Each panel maps the complex $s$ amplitude $r_s$ of a bare, flat interface between isotropic, nonmagnetic media, calculated from the Fresnel equations. Grey contours fix the reflectance $R_s=|r_s|^2$; dashed ones fix $\tan^2\psi=|\rho|^2$, where $\rho=r_p/r_s$ is the ellipsometric ratio. The aluminium point uses a rough typical index at 633 nm.

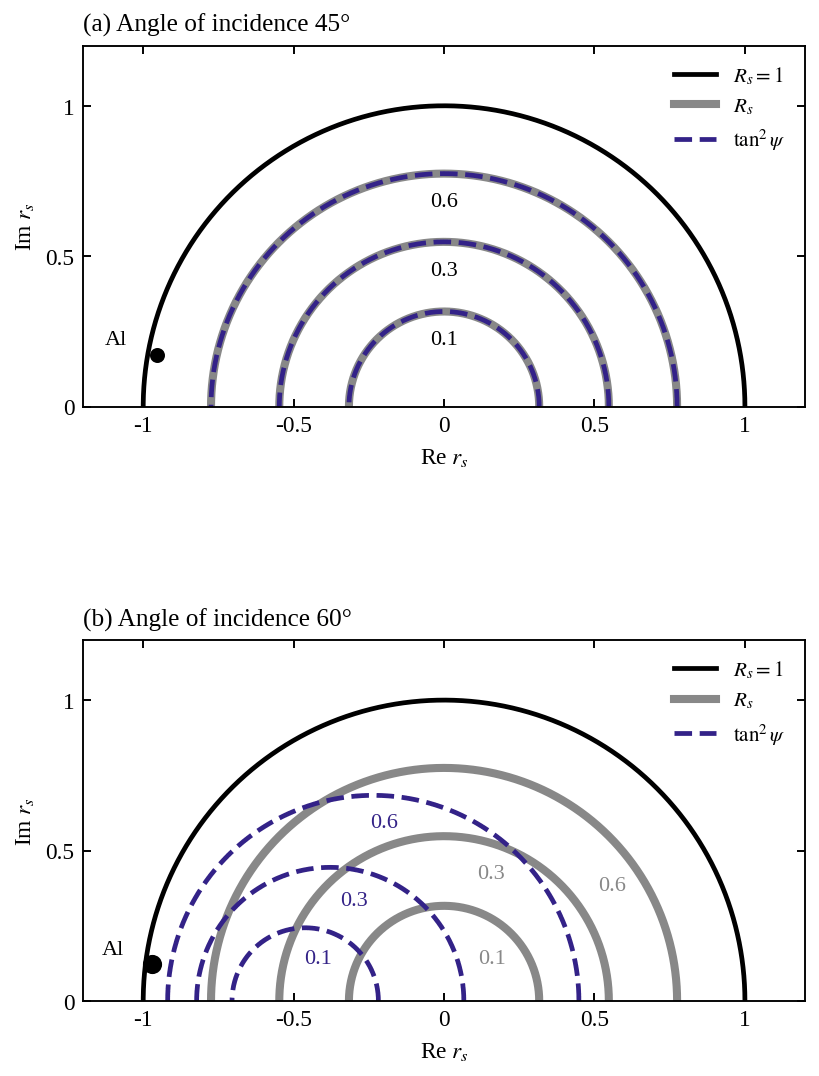

**Prediction: panel (b) redrawn at 30°.** The grey arcs stay put, and the dashed family becomes its mirror image in the vertical line $\mathrm{Re}\,r_s=0$.

The reason lies in the map that carries one family into the other,

$$r_s=\frac{\rho+C}{1+C\rho},\qquad C=\cos2\theta,$$

with $\theta$ the angle of incidence. Going from 60° to 30° changes $C$ from $-1/2$ to $+1/2$. Reversing the signs of $C$ and $\rho$ together reverses $r_s$, and $|\rho|$ does not notice. The point inside the smallest dashed arch on which the family closes as $\tan\psi\to0$, the Brewster condition $r_s=C$, therefore moves to $+1/2$. The relative permittivity there changes from 3 to 1/3: Brewster's angle is now met from the denser side.

The material points do not take part in the reflection. Aluminium should stay near $-1$, and since its height in the two panels scales closely with $\cos\theta$, it should rise to $\mathrm{Im}\,r_s\approx0.21$.

This reverses the error of reading $\tan^2\psi$ as $R_s$ for the metal, from too low at 60° to too high at 30°. For a transparent surface the error can be large. Take the right foot of the outermost dashed arch in (b) and carry it across to the negative axis. A dielectric of relative index about 2.3 would sit there at 30°. Its $\tan^2\psi$ is 0.6, but the square of the abscissa you have just read gives an $R_s$ only about one third as large.